Finding the controlling step from step reversibilities

A deposition, etch or abatement reaction passes through several elementary steps. The problems below show how the ratios of reverse to forward rate in all steps together fix how strongly each step controls the overall rate. The last two problems apply the result to hexafluoroethane, C2F6, diluted in N2 in a hot abatement tube.

Premises and notation

The sequence is linear, with steps i = 1 … n, and each step occurs once per overall turnover. The temperature T is uniform and constant. The amounts are written as follows:

a_0 = reactant term, held fixed
a_i = amount of intermediate i, for i = 1 … n−1
a_n = product term, held fixed

Step i has the forward rate r_+i = k_i a_(i−1) and the reverse rate r_−i = k_−i a_i. Its equilibrium constant is K_i = k_i/k_−i. These rates are first order in every intermediate. This form assumes that each step involves at most one intermediate molecule on each side. On a surface the fraction of free sites is also set to 1, which is the premise of negligible coverage. In a gas the concentrations of any collision partners are also held fixed.

The state is steady, so every step has the same net rate r = r_+i − r_−i. The overall reaction runs forward, r > 0, and all amounts are positive. R is the gas constant.

PROBLEM 1. Reversibility and affinity

The reversibility of step i is z_i = r_−i/r_+i. Relate z_i to the affinity A_i = −ΔG_i of the step. Show that the product Z = z_1 z_2 … z_n does not depend on how fast the steps are.

Solution

Inserting the rate laws gives

z_i = k_−i a_i/(k_i a_(i−1)) = a_i/(K_i a_(i−1)).

For ideal mixtures, with amounts measured relative to their standard states,

ΔG_i = −RT ln K_i + RT ln(a_i/a_(i−1)) = RT ln z_i.

Hence A_i = −RT ln z_i. A small z_i means a large affinity. Since r = r_+i (1 − z_i) is positive, every z_i lies between 0 and 1.

In the product of all z_i the amounts of the intermediates cancel:

Z = a_n/(K_1 K_2 … K_n a_0).

Z contains the end states and the equilibrium constants. Multiplying k_i and k_−i by a common factor leaves it unchanged. The overall affinity is the sum of the step affinities, −RT ln Z.

PROBLEM 2. The steady rate as a current through resistances

Find r without the unknown amounts of the intermediates. Evaluate it for a model surface reaction with three steps: adsorption of A, conversion of A to B on the surface, and desorption of B.

The model has these assumed parameters:

k_1 = 20 1/s, k_2 = 100 1/s, k_3 = 10000 1/s
K_1 = 0.01, K_2 = 0.5, K_3 = 10000
a_0 = 1, a_3 = 5 × 10⁻⁵

Here a_0 and a_3 are gas pressures relative to the standard pressure, a_1 and a_2 are coverages, and r counts turnovers per site and time.

Solution

Scale each amount by the equilibrium constants that lead to it:

λ_0 = a_0, λ_i = a_i/(K_1 K_2 … K_i).

The net rate of step i becomes

r = k_i a_(i−1) − (k_i/K_i) a_i = k_i K_1 … K_(i−1) (λ_(i−1) − λ_i).

With the resistance

R_i = 1/(k_i K_1 … K_(i−1)), R_1 = 1/k_1,

this reads λ_(i−1) − λ_i = r R_i. Adding all steps removes the inner λ values:

r = (λ_0 − λ_n)/(R_1 + R_2 + … + R_n).

The steps act like resistors in series, with λ in the role of the potential. For the model,

R_1 = 0.0500 s
R_2 = 1.00 s
R_3 = 0.0200 s
r = 0.935 1/s

The coverages follow from a_1 = K_1 λ_1 and a_2 = K_1 K_2 λ_2. They are 0.00953 and 9.35 × 10⁻⁵. Their sum is below one hundredth, in line with the premise of negligible coverage.

PROBLEM 3. Degree of rate control

The degree of rate control of step i is

X_i = ∂ln r/∂ln k_i,

taken at fixed a_0, a_n, fixed equilibrium constants and fixed k_j of all other steps. Since K_i is fixed, k_−i changes in proportion to k_i. Express X_i through the resistances. Find also the change of r when k_i and k_−i are both multiplied by a finite factor f.

Solution

The difference λ_0 − λ_n contains no k_i at fixed equilibrium constants. Among the resistances, R_i alone contains k_i, and it is proportional to 1/k_i. Differentiating ln r = ln(λ_0 − λ_n) − ln(R_1 + … + R_n) gives

X_i = R_i/(R_1 + R_2 + … + R_n).

Every X_i is positive, and X_1 + X_2 + … + X_n = 1.

A factor f turns R_i into R_i/f. The new rate r′ therefore obeys

r′/r = 1/(1 − X_i + X_i/f).

For the surface model,

X_1 = 0.0467
X_2 = 0.935
X_3 = 0.0187

Doubling both rate constants of step 2 multiplies the rate by 1.88. Doubling both rate constants of step 3 multiplies it by 1.01.

PROBLEM 4. Rate control from reversibilities

Suppose that the reversibilities are known and the rate constants are not. Find X_i.

Solution

From Problem 2, R_i = (λ_(i−1) − λ_i)/r, and the sum of all resistances is (λ_0 − λ_n)/r. The rate cancels in their ratio:

X_i = (λ_(i−1) − λ_i)/(λ_0 − λ_n).

The definition of λ turns the result of Problem 1 into z_i = λ_i/λ_(i−1). Starting from λ_0 and applying this relation step by step gives

λ_i = λ_0 z_1 z_2 … z_i.

Inserting this into X_i yields

X_i = z_1 z_2 … z_(i−1) (1 − z_i)/(1 − z_1 z_2 … z_n).

For i = 1 the product in front is empty and equals 1.

The sum can be checked directly. The numerators are 1 − z_1, then z_1 − z_1 z_2, then z_1 z_2 − z_1 z_2 z_3, and so on. Neighboring terms cancel, 1 − Z remains, and the sum of all X_i is 1.

For the surface model:

step | z_i | A_i/(RT) | X_i
1 | 0.953 | 0.0479 | 0.0467
2 | 0.0196 | 3.93 | 0.935
3 | 5.35 × 10⁻⁵ | 9.84 | 0.0187

The X_i agree with those from the resistances. Step 3 has the largest affinity, yet step 2 holds most of the control. The factor z_1 z_2 in front of 1 − z_3 makes X_3 small.

PROBLEM 5. Why the first strongly irreversible step matters

Pick a step m. Let P = z_1 … z_(m−1) be the product of the reversibilities before it and t = z_(m+1) … z_n the product after it. Empty products equal 1. Bound X_m and the combined control of all later steps.

Solution

With Z = P z_m t, the formula of Problem 4 reads

X_m = P(1 − z_m)/(1 − Z).

The denominator lies between 0 and 1, so X_m is at least P(1 − z_m). For an upper bound, form the difference

P − X_m = P z_m (1 − P t)/(1 − Z).

It is not negative, because P and t do not exceed 1. Together,

P(1 − z_m) ≤ X_m ≤ P.

The later steps have the combined control

D = X_(m+1) + … + X_n = P z_m (1 − t)/(1 − Z).

The difference

P z_m − D = P z_m t (1 − P z_m)/(1 − Z)

is not negative either. Hence D ≤ P z_m ≤ z_m.

These bounds give the rule. If the steps before m are together close to equilibrium, P is close to 1. If step m is strongly irreversible, z_m is close to 0. Then X_m is close to 1. The overall reaction is far from equilibrium in this case, since Z ≤ z_m. A later step may have any affinity, however large, and its control still cannot exceed z_m.

In the surface model, m = 2 gives

0.935 ≤ X_2 ≤ 0.953, and X_3 ≤ 0.0187.

The condition on P concerns the whole product. Take six steps before step m, each with an assumed reversibility of 0.9. Then P = 0.531, and X_m cannot exceed this value, however irreversible step m is. The remaining control lies with other steps.

PROBLEM 6. Fall-off of C2F6 decomposition in N2

Treat the decomposition of C2F6 by the Lindemann model with N2 as the collision partner:

Step 1: C2F6 + N2 ⇌ C2F6* + N2
Step 2: C2F6* ⇌ 2 CF3

The star marks a molecule with enough energy to dissociate. The concentrations of C2F6, CF3 and N2 are held fixed, and C2F6* is steady. The rate r is the net number of C2F6 molecules that decompose per volume and time. Find X_1, X_2 and the dependence of r on the N2 concentration.

Solution

The amounts are a_0 = [C2F6], a_1 = [C2F6*] and a_2 = [CF3]². The rate laws are

r_+1 = k_1 [N2][C2F6], r_−1 = k_−1 [N2][C2F6*]
r_+2 = k_2 [C2F6*], r_−2 = k_−2 [CF3]²

Both rates are first order in C2F6*, as the premises require. The first-order constants of step 1 are k_1[N2] and k_−1[N2]. Their ratio K_1 = k_1/k_−1 is free of [N2]. The resistances are

R_1 = 1/(k_1 [N2]), R_2 = 1/(k_2 K_1).

Dividing each by their sum gives

X_1 = k_2/(k_2 + k_−1 [N2])
X_2 = k_−1 [N2]/(k_2 + k_−1 [N2])

The rate follows from Problem 2:

r = k_uni [C2F6] (1 − Z)
k_uni = K_1 k_2 X_2
Z = [CF3]²/(K_1 K_2 [C2F6]), K_2 = k_2/k_−2

For large [N2], k_uni tends to k_∞ = K_1 k_2. Thus X_2 = k_uni/k_∞: the control of the dissociation step is the height of the fall-off curve relative to its high-pressure limit.

Changing [N2] multiplies both first-order constants of step 1 by the same factor. By the definition in Problem 3,

∂ln r/∂ln [N2] = X_1.

The control of the activation step is therefore the local reaction order in N2.

The formula of Problem 4 links these results to the reversibilities. For i = 1 it gives z_1 = 1 − X_1 (1 − Z), and then z_2 = Z/z_1. Far from equilibrium, in the limit Z → 0, it reduces to X_1 = 1 − z_1 and X_2 = z_1.

PROBLEM 7. Numbers for the abatement tube

The tube is at 1300 K. The gas contains [C2F6] = 10¹⁵ 1/cm³ and [CF3] = 10¹⁰ 1/cm³. The model uses these assumed parameters:

k_−1 = 10⁻¹⁰ cm³/s
k_2 = 5 × 10⁷ 1/s
k_−2 = 10⁻¹¹ cm³/s
K_1 = 10⁻⁸

Find the controlling step at N2 partial pressures of 1000, 10000 and 100000 Pa. Then find how the rate at the lowest pressure responds to a doubling of the N2 pressure.

Solution

The ideal gas law gives [N2] = p/(k_B T), where k_B is the Boltzmann constant. The overall reversibility is Z = 2.00 × 10⁻⁶, the same at all three pressures. The formulas of Problem 6 give:

p in Pa | z_1 | z_2 | A_1/(RT) | A_2/(RT) | X_1 | X_2 | k_uni in 1/s
1000 | 0.100 | 1.99 × 10⁻⁵ | 2.30 | 10.8 | 0.900 | 0.100 | 0.0501
10000 | 0.527 | 3.79 × 10⁻⁶ | 0.640 | 12.5 | 0.473 | 0.527 | 0.264
100000 | 0.918 | 2.18 × 10⁻⁶ | 0.0859 | 13.0 | 0.0824 | 0.918 | 0.459

Step 2 has the larger affinity in every row. At the lowest pressure step 1 nevertheless holds most of the control. It is the first strongly irreversible step there, and the bound D ≤ z_1 limits step 2 to at most 0.100.

At the highest pressure collisions keep step 1 closer to equilibrium. Step 2 is then the first strongly irreversible step and holds most of the control. With P = z_1, Problem 5 requires X_2 ≤ 0.918, which the table obeys.

Control is shared equally where k_−1 [N2] = k_2. The corresponding pressure is

p = k_2 k_B T/k_−1 = 8970 Pa.

The plot below shows X_1 and X_2 against the N2 partial pressure, with the temperature fixed at 1300 K, k_−1 at 10⁻¹⁰ cm³/s and k_2 at 5 × 10⁷ 1/s. Control passes gradually from activation to dissociation as the pressure rises, and the curves cross at the marked pressure.

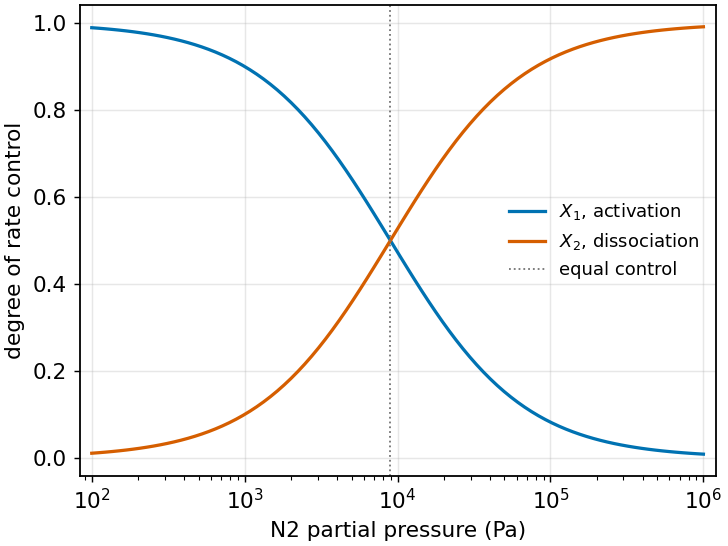

Doubling the N2 pressure at fixed [C2F6] and [CF3] doubles both rate constants of step 1. Starting from 1000 Pa, the rate grows by the factor

1/(1 − X_1/2) = 1.82.

Doubling k_2 and k_−2 instead gives

1/(1 − X_2/2) = 1.05.

In this model, at the lowest pressure, more frequent collisions raise the decomposition rate far more than a faster dissociation step does, although dissociation has the larger affinity.